How a tapered molybdenum plug responds to changes in its shape

A memory contact is a deep round hole, lined with a conformal film and filled with molybdenum. The hole, liner or fill is changed in one way at a time. Does the plug resistance rise or fall, and by how much?

The model

The hole has radius r_t at the top of the fill and r_b at its bottom, and the wall between them is straight. The liner has thickness t, measured horizontally on the wall and vertically on the floor. The fill height H runs from the top of the floor liner to the top of the plug. Four premises fix the current path:

• The taper is slow, |r_t − r_b| ≪ H, and the current density is taken as axial and uniform over each horizontal section.
• The liner on the side wall carries no current, down to and including the ring where it meets the floor.
• The floor liner inside that ring is a conducting disc of radius r_b − t and thickness t. The hole is taken as straight over this thickness.
• R counts the metal core and the disc. Interface resistances are left out.

The core radii at the two ends are a_t = r_t − t and a_b = r_b − t. At height z above the disc the core radius is

a(z) = a_b + (a_t − a_b) z/H.

A slice of thickness dz contributes ρ dz/(π a²), where ρ is the core resistivity. For a_t ≠ a_b the slices sum to

R_c = (ρ/π) · H/(a_t − a_b) · (1/a_b − 1/a_t) = ρH/(π a_t a_b).

For a_t = a_b the integrand is constant and gives the same expression. With liner resistivity ρ_l, the disc in series adds R_l = ρ_l t/(π a_b²), so

R = ρH/(π (r_t − t)(r_b − t)) + ρ_l t/(π (r_b − t)²).

The starting plug

The dimensions are r_t = 60 nm, r_b = 40 nm, t = 4 nm and H = 2000 nm. The wall moves sideways by 0.0100 of the height. The resistivities are assumed: ρ = 120 Ω·nm for the core and ρ_l = 3000 Ω·nm for the liner. The resistances in ohms below therefore belong to this model.

The core radii are a_t = 56 nm and a_b = 36 nm. They give R_c = 37.9 Ω and R_l = 2.95 Ω, in total R = 40.8 Ω.

A rule for reasoning

Let a change alter R_c by the fraction f_c and R_l by the fraction f_l. Then

ΔR/R = w f_c + (1 − w) f_l, with w = R_c/R.

Since w lies between 0 and 1, the change of the total lies between f_c and f_l. For the changes below, both fractions follow from the dimensions alone. Geometry thus gives the sign and a bracket for the size, and the resistivities fix the place within the bracket through w. Here w = 0.928, so the total follows the core more closely than the disc.

Change 1: the fill is taller by 500 nm, with both end radii kept

Reasoning. The core term is proportional to H, and the disc does not contain H. The resistance must rise, but by a smaller fraction than the height. The bracket runs from 0 to 25%.

Calculation. ΔR/R = w ΔH/H = 23.2%, which is a rise of 9.47 Ω.

Change 2: one end of the hole is narrower by δ = 5 nm in radius

Reasoning. Narrowing the bottom multiplies R_c by a_b/(a_b − δ) and R_l by the square of that factor. Both terms rise, by 16.1% and 34.9%, and these values bracket the total. Narrowing the top multiplies R_c by a_t/(a_t − δ) and leaves R_l as it was, so the rise stays below 9.80%. The bottom bracket begins above the point where the top bracket ends. The bottom loss therefore costs more than the top loss, whatever positive values the two resistivities have.

Calculation. The narrower bottom raises R by 17.5%, or 7.14 Ω. The narrower top raises it by 9.10%, or 3.72 Ω. The same loss of radius costs 1.92 times as much at the bottom.

Change 3: the liner is thinned to 2 nm, with the hole and H kept

Reasoning. A thinner liner widens the core at both ends, which lowers R_c. It also makes the disc thinner and wider, which lowers R_l twice over. The resistance must fall. The core term falls by 8.53% and the disc term by 55.1%.

Calculation. Weighting these with w gives a fall of 11.9%, or 4.86 Ω. The core supplies 3.23 Ω of it and the disc 1.62 Ω. The larger saving in ohms comes from the wider core, although the disc changes by the larger fraction.

Change 4: the taper is removed, with the mean radius kept

Reasoning. The top shrinks and the bottom grows until both hole radii equal 50 nm. These two moves act on the core in opposite directions, so the sign needs an argument. Write m for the mean core radius and d for half the difference a_t − a_b. Then

a_t a_b = (m + d)(m − d) = m² − d².

At fixed m this product is largest at d = 0, so the straight core has the lowest R_c. The disc becomes wider, so R_l falls too. The fractional falls are

core: (d/m)² = 4.73%
disc: 1 − (1 − d/m)² = 38.8%

For small d/m the core gain is of second order in d/m, while the disc gain is of first order.

Calculation. The total falls by 7.18%, or 2.93 Ω.

The answers side by side

Starting plug: R = 40.8 Ω
Taller fill: R = 50.3 Ω
Narrower bottom: R = 48.0 Ω
Narrower top: R = 44.6 Ω
Thinner liner: R = 36.0 Ω
Straight hole: R = 37.9 Ω

When the order of two changes turns over

In this model the taller fill costs more than the narrower bottom. The taller fill has the larger core fraction and the narrower bottom the larger disc fraction, so geometry alone does not settle that order. The taller fill adds R_c ΔH/H. The narrower bottom adds R_c g_c + R_l g_l, where g_c = 0.161 and g_l = 0.349 are its two fractions from Change 2. The costs are equal when

R_l/R_c = (ΔH/H − g_c)/g_l = 0.254.

With ρ and all starting dimensions kept, this ratio is reached at ρ_l = 9820 Ω·nm. A larger liner resistivity raises the cost of the narrower bottom and leaves the added ohms of the taller fill unchanged. Above this value the 5 nm lost at the bottom therefore costs more than the 500 nm of extra height.

The turnover between the taller fill and the narrower bottom is shown by plotting the resistance each change adds against ρ_l, for 500 nm of extra height and 5 nm of lost bottom radius, with ρ = 120 Ω·nm and all starting dimensions held fixed. The line for the taller fill is level, while the line for the narrower bottom rises and crosses it at ρ_l = 9820 Ω·nm. The starting plug, at 3000 Ω·nm, lies to the left of the crossing, where the taller fill costs more.

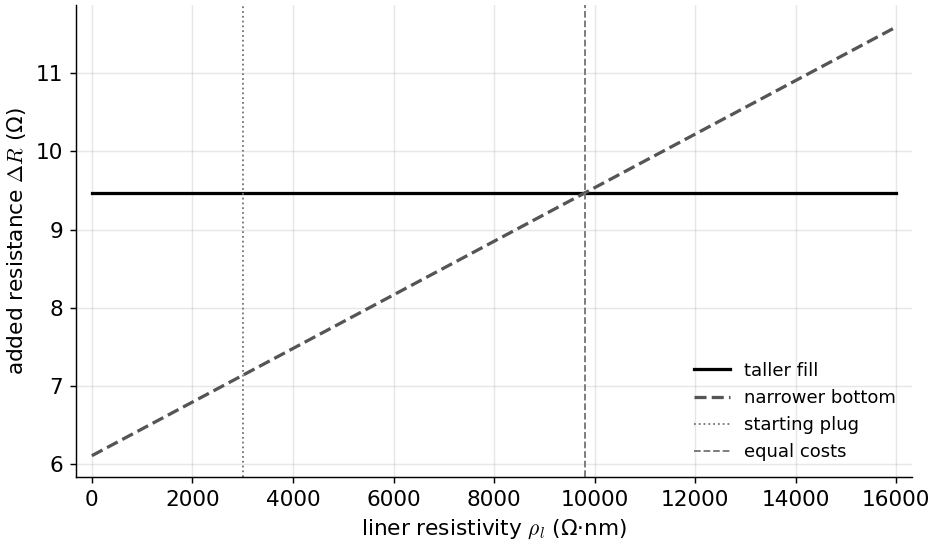

